QUESTION: How does the Marcus rate follow from the spin-boson golden rule?

I have the golden-rule rate of the spin-boson model as a time integral over exp(−Q′ − iQ″), and the Marcus formula with its reorganisation energy λ. How do I get from the first to the second with every factor of 2 in place? Is ħωc ≪ k_B·T enough? I want to use it for an electron hopping between two traps in a gate oxide.

ANSWER

Conventions. The electron sits on trap 1 or trap 2, and β = 1/(k_B·T). The Hamiltonian is

H = H₁|1⟩⟨1| + H₂|2⟩⟨2| + (ħΔ/2)(|1⟩⟨2| + |2⟩⟨1|)
H₁ = +ħε/2 + Σⱼ [ħωⱼ bⱼ†bⱼ + (ħgⱼ/2)(bⱼ + bⱼ†)]
H₂ = −ħε/2 + Σⱼ [ħωⱼ bⱼ†bⱼ − (ħgⱼ/2)(bⱼ + bⱼ†)]

The spectral density is G(ω) = Σⱼ gⱼ² δ(ω − ωⱼ), taken as continuous. The electron starts on trap 1 with the bath in equilibrium under H₁. The rate k from 1 to 2 is taken to order Δ², and every later limit acts on the coefficient of Δ².

PROBLEM 1. Write k as a time integral and find Q′ and Q″.

Solution. The golden rule sums (2π/ħ)(ħΔ/2)² pₘ|⟨n|m⟩|² δ(Eₘ − Eₙ) over the bath states m of H₁, with thermal weights pₘ, and n of H₂. Writing the delta function as a Fourier integral gives

k = (Δ²/4) ∫ dt ⟨exp(iH₁t/ħ) exp(−iH₂t/ħ)⟩₁, with t from −∞ to ∞.

Take one mode and drop its index. With a = b + g/(2ω) and r = g/ω, completing the square gives

H₁ = +ħε/2 + ħω a†a − ħg²/(4ω)
H₂ = −ħε/2 + ħω (a† − r)(a − r) − ħg²/(4ω)

The last terms are equal, so ħε is the energy released between the two minima.

The operator D = exp[r(a† − a)] shifts a: D a D† = a − r. The average is therefore exp(iεt)⟨D(t)D†⟩, where D(t) = exp[r(a†e^{iωt} − a e^{−iωt})]. Two steps evaluate it:

• Merging the exponentials leaves half their commutator, which is −i r² sin ωt.
• The merged exponent is r(za† − z*a) with z = e^{iωt} − 1. Its thermal average is exp[−(r²|z|²/2) coth(βħω/2)], and |z|² = 2(1 − cos ωt).

The modes are independent, so their exponents add:

k = (Δ²/4) ∫ dt exp[iεt − Q′(t) − iQ″(t)]
Q′(t) = ∫₀^∞ dω G(ω)/ω² · coth(βħω/2)(1 − cos ωt)
Q″(t) = ∫₀^∞ dω G(ω)/ω² · sin ωt

PROBLEM 2. Find λ for the Ohmic bath G(ω) = 2αω exp(−ω/ωc). Then take ωc → 0 at fixed λ, T and ε.

Solution. At the minimum of H₁ (a = 0), each mode of H₂ lies ħωr² = ħg²/ω above its own minimum. Summing over modes,

λ = ħ ∫₀^∞ dω G(ω)/ω = 2αħωc.

Fixed λ thus means α = λ/(2ħωc), which grows as ωc falls. Let x = ωc t.

Imaginary part: dQ″/dt = 2α ∫₀^∞ dω exp(−ω/ωc) cos ωt = 2αωc/(1 + x²). Hence Q″ = 2α arctan x, which tends to 2αωc t = λt/ħ.

Real part: replace coth(βħω/2) by 2/(βħω). This gives the classical part 2Z f(x), with

Z = λ/[β(ħωc)²]
f(x) = ∫₀^∞ dy e^{−y}(1 − cos xy)/y² = x arctan x − ½ ln(1 + x²)

The closed form follows from f″ = 1/(1 + x²) and f(0) = f′(0) = 0. Since f(x)/x² → ½ as x → 0, the classical part tends to Zx² = λt²/(βħ²).

The quantum remainder is bounded through 0 ≤ coth y − 1/y ≤ y/3 for y > 0 and 1 − cos ωt ≤ ω²t²/2:

0 ≤ Q′ − 2Z f(x) ≤ λβωc²t²/6 → 0.

So, at each fixed t,

Q′(t) → λ k_B·T t²/ħ² and Q″(t) → λt/ħ.

The limit may be taken inside the time integral. For |x| ≤ 1, f″ ≥ ½ gives f ≥ x²/4. For |x| ≥ 1, convexity gives f ≥ f(1)|x| ≥ |x|/4. Therefore Q′ ≥ [λ/(2βħ²)] min(t², |t|/ωc). For all ωc below some fixed ω₀, exp(−Q′) then stays under one integrable function, and dominated convergence applies.

This also answers the question about ħωc ≪ k_B·T. That condition controls the coth. The Gaussian exp(−Zx²) has width Z^(−1/2) in x, and replacing f by x²/2 requires this width to be small: Z ≫ 1, or ħωc ≪ √(λ k_B·T). Because Z = 2α/(βħωc), a small enough α violates it at any given βħωc. Hence ħωc ≪ k_B·T alone is not enough.

How large must Z be before the decay in the time integral is Gaussian? The figure shows the classical factor exp[−2Z f(x)] at three fixed values of Z, together with the limit exp(−Zx²), all against the scaled time √Z x. The curve for Z = 10 nearly coincides with the Gaussian, while smaller Z gives a slower decay with a long tail.

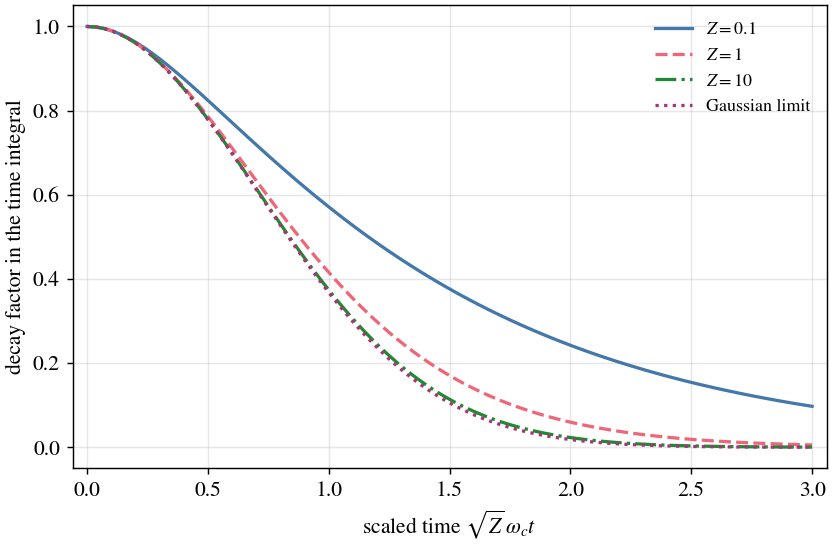

PROBLEM 3. Do the time integral and check the ratio of forward and backward rates.

Solution. Inserting the limits from Problem 2,

k = (Δ²/4) ∫ dt exp[i(ε − λ/ħ)t − λ k_B·T t²/ħ²].

With p = λ k_B·T/ħ² and q = ε − λ/ħ, the Gaussian integral is √(π/p) exp[−q²/(4p)]. Hence

k = (ħΔ²/4) √[π/(λ k_B·T)] exp[−(ħε − λ)²/(4λ k_B·T)].

This is the Marcus rate, with activation energy E* = (ħε − λ)²/(4λ).

The backward hop has ε replaced by −ε. The prefactors cancel in the ratio, and (ħε + λ)² − (ħε − λ)² = 4λħε, so

k(ε)/k(−ε) = exp[ħε/(k_B·T)],

which is detailed balance.

PROBLEM 4. Find Q′ for the same Ohmic bath at finite ωc, so that the limit can be checked.

Solution. Expand coth(βħω/2) = 1 + 2 Σ exp(−nβħω), with n from 1 to ∞. Each term needs

∫₀^∞ dω e^{−sω}(1 − cos ωt)/ω = ½ ln(1 + t²/s²),

which holds because both sides vanish at t = 0 and have the t-derivative t/(s² + t²). Set κ = 1/(βħωc) and τ = t/(βħ). Then s = βħ(n + κ), and the sum over n is the logarithm of

∏ [1 + τ²/(n + κ)²] = |Γ(1 + κ)/Γ(1 + κ + iτ)|²,

where Γ is the gamma function. Therefore

Q′(t) = 2α { ½ ln(1 + ωc²t²) + 2 ln|Γ(1 + κ)/Γ(1 + κ + iτ)| }.

Together with Q″ = 2α arctan(ωc t), this gives the order-Δ² rate without the slow-bath limit.

PROBLEM 5. An electron hops between two traps in a model gate oxide at 300 K. Find the forward and backward rates and test the slow-bath limit.

The model's assumed parameters are:

• reorganisation energy λ = 0.8 eV
• energy release ħε = 0.2 eV
• tunnel coupling V = ħΔ/2 = 1 meV
• Ohmic bath with ħωc = 2 meV

Solution. The two small parameters of Problem 2 are

ħωc/(k_B·T) = 0.0774
ħωc/√(λ k_B·T) = 0.0139

The activation energy is E* = (ħε − λ)²/(4λ) = 0.113 eV. In terms of V the Marcus rate reads

k = (V²/ħ) √[π/(λ k_B·T)] exp[−E*/(k_B·T)] = 2.41 × 10⁸ s⁻¹.

Reversing the sign of ε gives the backward rate 1.05 × 10⁵ s⁻¹.

For the test, use the scaled time u = t√(λ k_B·T)/ħ. Q′ is even and Q″ is odd in t, so Problem 1 becomes

k = [2V²/(ħ√(λ k_B·T))] ∫₀^∞ du cos(εt − Q″) exp(−Q′).

Numerical integration with the finite-ωc functions of Problem 4, the logarithm of the product there being expanded in τ through τ⁶, gives 2.42 × 10⁸ s⁻¹. Its ratio to the Marcus rate is 1.002, so for these parameters the slow-bath limit reproduces the order-Δ² rate to within 1 per cent. The rates belong to the model, since they rest on its assumed parameters.